# The closed-shell orbital Hessian: predicting how responses change

I ask how the static responses of a closed-shell molecule change when I stretch its bond or alter one electron repulsion, and at what point its restricted Hartree–Fock (RHF) determinant stops being a minimum. Both answers follow from the second derivative of the energy with respect to orbital rotations.

## The four blocks

I assume a spin-free Hamiltonian, a fixed orthonormal basis, and a stationary closed-shell determinant with real canonical orbitals of energies $\varepsilon_p$. Indices $i,j$ are occupied, $a,b$ virtual and $p,q,r,s$ general. The integral $(pq|rs)$ is the repulsion between the densities $\phi_p\phi_q$ and $\phi_r\phi_s$.

I rotate the orbitals of spin $\sigma$ by $\exp K^\sigma$, with $K^\sigma_{ai}=\kappa^\sigma_{ai}$ and $K^\sigma_{ia}=-\kappa^{\sigma*}_{ai}$. Through second order, the density matrix of each spin changes by

$$\delta P_{ai}=\delta P_{ia}^*=\kappa_{ai},\qquad \delta P_{ab}=(\kappa\kappa^\dagger)_{ab},\qquad \delta P_{ij}=-(\kappa^\dagger\kappa)_{ij}.$$

The energy is quadratic in the density matrices. With the Fock matrix $F$ of the reference,

$$\delta E=\sum_\sigma \mathrm{tr}\,(F\,\delta P^\sigma)+\frac12\sum_{\sigma\sigma'}\sum_{pqrs}(pq|rs)\,\delta P^\sigma_{pq}\delta P^{\sigma'}_{rs}-\frac12\sum_\sigma\sum_{pqrs}(pq|rs)\,\delta P^\sigma_{qr}\delta P^\sigma_{sp}.$$

I split $\kappa=\xi+i\eta$ into real and imaginary parts and define four real symmetric matrices with rows $ai$ and columns $bj$:

$$D=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij},\qquad C=(ai|bj),\qquad G=(ab|ij),\qquad X=(aj|ib).$$

The Fock term gives $\xi^TD\xi+\eta^TD\eta$ for each spin. In the Coulomb term the antisymmetric imaginary part of $\delta P$ cancels, leaving $2(\xi^\alpha+\xi^\beta)^TC(\xi^\alpha+\xi^\beta)$. In the exchange term $G$ multiplies $\kappa\kappa^*$ and $X$ multiplies $\mathrm{Re}\,\kappa\kappa$, which gives $-\xi^T(G+X)\xi-\eta^T(G-X)\eta$ for each spin.

Singlet and triplet amplitudes, $\kappa^{\alpha}=\kappa_S+\kappa_T$ and $\kappa^{\beta}=\kappa_S-\kappa_T$, separate the sum into four blocks:

$$\delta E=2\left(\xi_S^TM_S\xi_S+\xi_T^TM_T\xi_T+\eta_S^TM_I\eta_S+\eta_T^TM_I\eta_T\right).\tag{1}$$

With ${}^1\!A=D+2C-G$, ${}^1\!B=2C-X$, ${}^3\!A=D-G$ and ${}^3\!B=-X$, the matrices are

$$\begin{aligned}M_S&={}^1\!A+{}^1\!B=D+4C-G-X,\\ M_T&={}^3\!A+{}^3\!B=D-G-X,\\ M_I&={}^1\!A-{}^1\!B={}^3\!A-{}^3\!B=D-G+X.\end{aligned}\tag{2}$$

Rotations that flip a spin are the other two components of the triplet. Invariance under spin rotation gives them the same matrices and forbids cross terms. The RHF determinant is therefore a strict local minimum among all determinants if $M_S$, $M_T$ and $M_I$ are positive definite. A negative eigenvalue opens a downhill path: to another real restricted determinant for $M_S$, to a spin-polarised one for $M_T$, and to complex orbitals for $M_I$.

Now I add a Hermitian one-electron perturbation $f\hat W$. Its virtual–occupied elements are either real, $w_{ai}$, or imaginary, $iw_{ai}$, and either equal or opposite for the two spins. It adds $4f\,w^Tz$ to (1), where $z$ is the matching one of the four amplitude vectors. Stationarity gives the coupled-perturbed Hartree–Fock (CPHF) equation and the susceptibility:

$$Mz=-fw,\qquad \chi\equiv-\left.\frac{d\langle\hat W\rangle}{df}\right|_{f=0}=4\,w^TM^{-1}w.\tag{3}$$

Real spin-free perturbations thus probe $M_S$, real spin perturbations $M_T$, and imaginary perturbations $M_I$.

## A model π shell

I model the π shell of a homonuclear diatomic such as the process gas N₂ by four electrons in orthonormal orbitals $x$ and $y$ on atoms 1 and 2. All numbers below belong to this model. The site energy is zero, and like orbitals on the two atoms are joined by a hopping element $-t$.

On one atom I take $(xx|xx)=(yy|yy)=U$, $(xy|xy)=J$ and $(xx|yy)=U-2J$, which makes the repulsion axially symmetric. Two electrons on different atoms repel with $V$. Integrals not related to these by index symmetry are zero. I write $u=U-V$ and require $u>J>0$.

The bonding orbitals $\pi_\mu=(\mu_1+\mu_2)/\sqrt2$, with $\mu=x,y$, are filled, and $\pi^*_\mu=(\mu_1-\mu_2)/\sqrt2$ are empty. The four orbitals differ in reflection symmetry, so the Fock matrix is diagonal and the determinant is stationary. Exchange shifts the hopping element of the Fock matrix to $-t-V/2$. Hence $D$ is the unit matrix times the gap $2t+V$.

I label the excitation $\pi_\nu\to\pi^*_\mu$ by $\mu\nu$. In terms of the one-atom integrals, the elements in row $\mu\nu$ and column $\rho\tau$ are

$$\begin{aligned}C&=\tfrac12\left[(\mu\nu|\rho\tau)-V\delta_{\mu\nu}\delta_{\rho\tau}\right],\\ G&=\tfrac12\left[(\mu\rho|\nu\tau)+V\delta_{\mu\rho}\delta_{\nu\tau}\right],\\ X&=\tfrac12\left[(\mu\tau|\nu\rho)-V\delta_{\mu\tau}\delta_{\nu\rho}\right].\end{aligned}$$

These matrices share their eigenvectors: $xx+yy$, called $\Sigma^+$; the pair $xx-yy$ and $xy+yx$, called $\Delta$; and $xy-yx$, called $\Sigma^-$. Inserting their eigenvalues in (2) gives the whole Hessian spectrum.

| | $C$ | $G$ | $X$ | $M_S$ | $M_T$ | $M_I$ |
|---|---|---|---|---|---|---|
| $\Sigma^+$ | $u-J$ | $(U+V+J)/2$ | $(u+J)/2$ | $2t+3u-5J$ | $2t-u-J$ | $2t$ |
| $\Delta$ | $J$ | $(U+V-J)/2$ | $(u-J)/2$ | $2t-u+5J$ | $2t-u+J$ | $2t$ |
| $\Sigma^-$ | $0$ | $(U+V-3J)/2$ | $(3J-u)/2$ | $2t$ | $2t$ | $2t-u+3J$ |

The triplet $\Sigma^+$ eigenvalue lies below the other eigenvalues of the three $M$ by $4(u-J)$, $6J$, $2J$, $4J$ or $u+J$, all positive. The stability conditions therefore reduce to $2t>u+J$.

I choose four dimensionless probes:

- **Charge:** the difference $N_1-N_2$ of the electron numbers on the atoms.
- **Spin:** the same difference, with the sign reversed for $\beta$ electrons.
- **Orbital:** the difference of the axial orbital angular momenta of the atoms, divided by $\hbar$.
- **Current:** $i\sum_{\mu\sigma}(c^\dagger_{1\mu\sigma}c_{2\mu\sigma}-c^\dagger_{2\mu\sigma}c_{1\mu\sigma})$, where $c^\dagger$ creates an electron in an atomic orbital.

Each has two nonzero $w_{ai}$ of modulus 1, and each $w$ is an eigenvector of its block. With eigenvalue $\lambda$, equation (3) becomes $\chi=8/\lambda$.

For the equilibrium distance I assume $t$ = 4 eV, $U$ = 12 eV, $V$ = 7 eV and $J$ = 0.8 eV. The gap is then 15 eV, and the determinant is stable.

| Probe | Block and channel | $\lambda$ | $\lambda$ (eV) | $\chi$ (eV⁻¹) |
|---|---|---|---|---|
| charge | $M_S$, $\Sigma^+$ | $2t+3u-5J$ | 19 | 0.421 |
| spin | $M_T$, $\Sigma^+$ | $2t-u-J$ | 2.20 | 3.64 |
| orbital | $M_I$, $\Sigma^-$ | $2t-u+3J$ | 5.40 | 1.48 |
| current | $M_I$, $\Sigma^+$ | $2t$ | 8 | 1 |

## Reading the eigenvalues as pair counts

To reason about signs, I follow the electrons. Each of the four keeps its spin and its axial orbital, and electron $k$ sits on atom 1 with probability $(1+s_km)/2$, where $s_k=\pm1$. Its hopping energy is $-t\sqrt{1-m^2}$.

Two electrons share an atom with probability $(1+s_ks_lm^2)/2$. They then repel with $U_{kl}$, their one-atom Coulomb integral less any exchange integral, and otherwise with $V$. So

$$\delta E(m)=4t\left(1-\sqrt{1-m^2}\right)+\frac{m^2}{2}\sum_{k<l}s_ks_l\,(U_{kl}-V).\tag{4}$$

A rotation of each occupied orbital by $\theta$ gives $m=\sin2\theta$ and $z^Tz=2\theta^2$. Equation (1) then reads $\delta E=\lambda m^2$ to second order, and comparison gives

$$\lambda=2t+\frac12\sum_{k<l}s_ks_l\,(U_{kl}-V).\tag{5}$$

The six pairs form three groups of two: same orbital, different orbitals with opposite spins, and parallel spins.

- In the charge and spin modes the orbitals are $x$ and $y$, and the groups repel with $U$, $U-2J$ and $U-3J$. Their signs $s_ks_l$ are $(+,+,+)$ for charge and $(-,-,+)$ for spin.
- In the orbital mode the orbitals are $(x\pm iy)/\sqrt2$. The groups repel with $U-J$, $U-J$ and $U-3J$, and the signs are $(+,-,-)$.

These counts reproduce the first three eigenvalues. The current mode changes the relative phase of the atoms and leaves all occupations, and so all repulsions, as they were. Its eigenvalue is the hopping part $2t$.

## Four changes, by reasoning

From $\chi=8/\lambda$, my first-order rule is $\delta\chi/\chi\approx-\delta\lambda/\lambda$. The pair count supplies $\delta\lambda$.

**1. I stretch the bond by $\delta R$ = 0.02 Å.** I assume that $t$ scales as $e^{-\delta R/\ell}$, with an assumed length $\ell$ = 0.5 Å, while the repulsions stay fixed. Hopping resists all four distortions equally, so each eigenvalue drops by $2t\,\delta R/\ell$ = 0.320 eV to first order. All four susceptibilities should rise, in inverse proportion to their eigenvalues. The relative rise for spin should be 8.6 times that for charge.

**2. I raise $U$ by 0.3 eV at fixed $J$.** Every pair on one atom now costs more. The charge mode makes all six pairs share an atom more often, so $\delta\lambda=3\,\delta U$ and its response should fall. The spin and orbital modes bring two pairs together and separate four, so $\delta\lambda=-\delta U$ and their responses should rise. The current response should not move.

**3. I raise $V$ by 0.3 eV.** Equation (5) contains $V$ through $U_{kl}-V$, so every sign of the second change reverses. Separating electrons has become more expensive: the charge response should rise, and the spin and orbital responses should fall.

**4. I raise $J$ by 0.1 eV at fixed $U$.** The three groups change by $(0,-2,-3)\,\delta J$ in the real orbitals and by $(-1,-1,-3)\,\delta J$ in the complex ones. With the signs above, $\delta\lambda$ is $-5\,\delta J$ for charge, $-\delta J$ for spin and $+3\,\delta J$ for the orbital mode. The orbital mode stiffens because it separates the parallel spins, whose repulsion on one atom has fallen most. The charge and spin responses should rise, and the orbital response should fall.

## The same changes, by calculation

Symmetry fixes the orbitals, so I solve (3) again by evaluating $8/\lambda$ at the changed parameters. Each entry is a relative change of $\chi$ in percent, with the prediction first and the calculation second.

| Change | Charge | Spin | Orbital | Current |
|---|---|---|---|---|
| stretch | 1.68 / 1.68 | 14.5 / 16.6 | 5.93 / 6.17 | 4.00 / 4.08 |
| $U$ up | -4.74 / -4.52 | 13.6 / 15.8 | 5.56 / 5.88 | 0 / 0 |
| $V$ up | 4.74 / 4.97 | -13.6 / -12.0 | -5.56 / -5.26 | 0 / 0 |
| $J$ up | 2.63 / 2.70 | 4.55 / 4.76 | -5.56 / -5.26 | 0 / 0 |

Every predicted sign holds. Spin responds most in the first three rows. In the last row the orbital response moves most, because its threefold larger $|\delta\lambda|$ outweighs its larger eigenvalue.

For the three repulsions, $\delta\lambda$ is linear in the step, and the calculated change is $-\delta\lambda/(\lambda+\delta\lambda)$. It exceeds the prediction by $\delta\lambda^2/[\lambda(\lambda+\delta\lambda)]$, which is positive while the determinant is stable. My rule therefore understates each rise and overstates each fall in those rows.

The gap does not predict these effects. Dropping $C$, $G$ and $X$ from (2) would give $\chi_0=8/(2t+V)$ for all four probes, with no dependence on $U$ or $J$. In the third change $\chi_0$ falls by 1.96 %, whereas the charge response rises by 4.97 %.

If I raise $U$ and $V$ together by 3 eV, each of the six pairs gains the same energy wherever its electrons are, so I predict no response to change. The eigenvalues confirm this, since $u$ is unchanged. Yet $\chi_0$ falls by 16.7 %: the growth of $D$ is cancelled by that of $G$.

## Stretching past the stability limit

A longer stretch lowers all eigenvalues equally, so the spin eigenvalue $\lambda_s=2t-u-J$ reaches zero first. This happens at $t$ = 2.90 eV, or

$$\delta R_c=\ell\,\ln\frac{2t_{\rm eq}}{u+J},$$

where $t_{\rm eq}$ is the equilibrium hopping. The value is 0.161 Å. There the spin susceptibility diverges, while the charge, orbital and current eigenvalues remain positive at $4(u-J)$, $4J$ and $u+J$.

The eigenvalue $\lambda$ of each probe is plotted against the stretch $\delta R$, with $t=t_{\rm eq}e^{-\delta R/\ell}$ and the repulsions fixed at $u$ = 5 eV and $J$ = 0.8 eV. The four curves fall in parallel, because they share the hopping part $2t$ and differ only by constant repulsion terms. The spin curve starts lowest and crosses zero at $\delta R_c$, while the other three stay positive over the whole range shown.

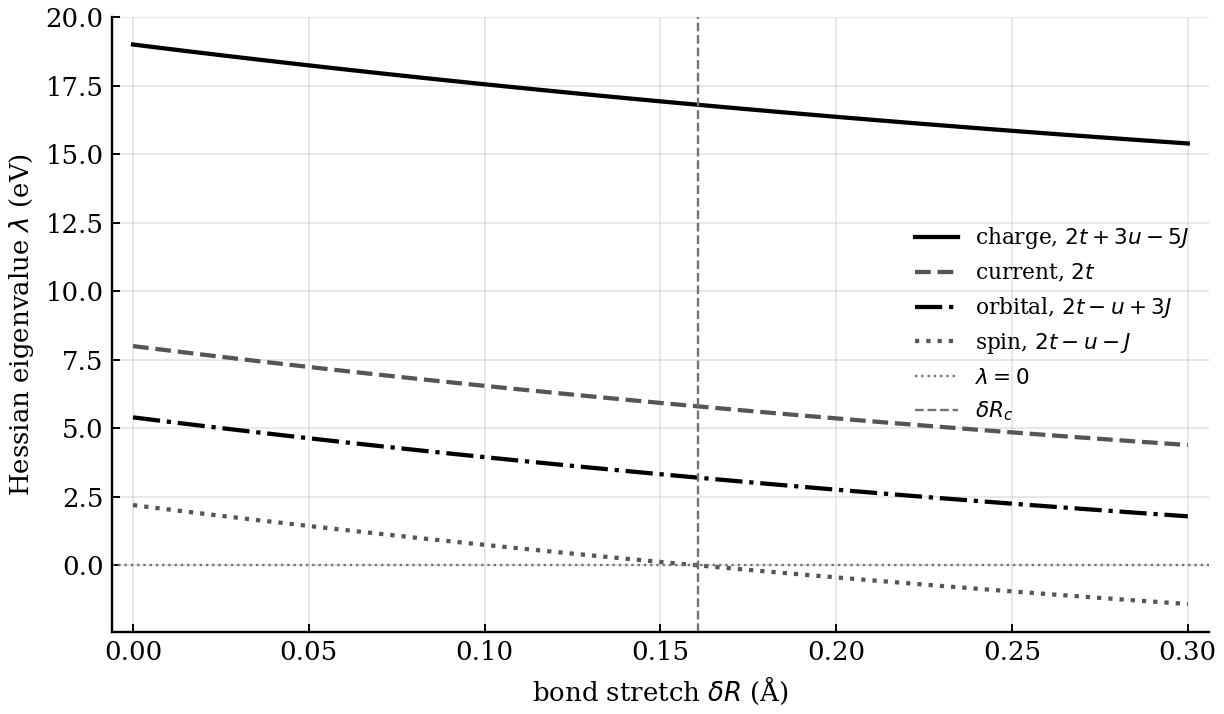

I now take $\delta R$ = 0.25 Å, where $t$ = 2.43 eV and $\lambda_s$ = −0.948 eV. I predict that the energy falls when opposite spins gather on opposite atoms. Expanding (4) along the spin mode gives $\delta E\approx\lambda_sm^2+tm^4/2$. Its minimum has $m=\sqrt{-\lambda_s/t}$ = 0.625 and $\delta E=-\lambda_s^2/(2t)$ = −0.185 eV.

For the calculation I keep the square root in (4). Its derivative vanishes at $\sqrt{1-m^2}=2t/(u+J)$, so the minimum along this path has

$$m=\sqrt{1-\left(\frac{2t}{u+J}\right)^2},\qquad \delta E=-\frac{\lambda_s^2}{u+J}.$$

This gives $m$ = 0.548 and $\delta E$ = −0.155 eV. The predicted sign is right, and the quartic estimate overstates the lowering by the factor $(u+J)/(2t)$ = 1.20.

At this distance the lowest eigenvalues of $M_S$ and $M_I$ are still positive, at 3.85 eV and 2.25 eV. The determinant is thus a local minimum among restricted determinants, real or complex, and a saddle point once the two spins may rotate differently. The triplet CPHF equation still has a solution, but it returns a negative spin susceptibility, −8.44 eV⁻¹, which by (3) is impossible for a positive definite $M_T$.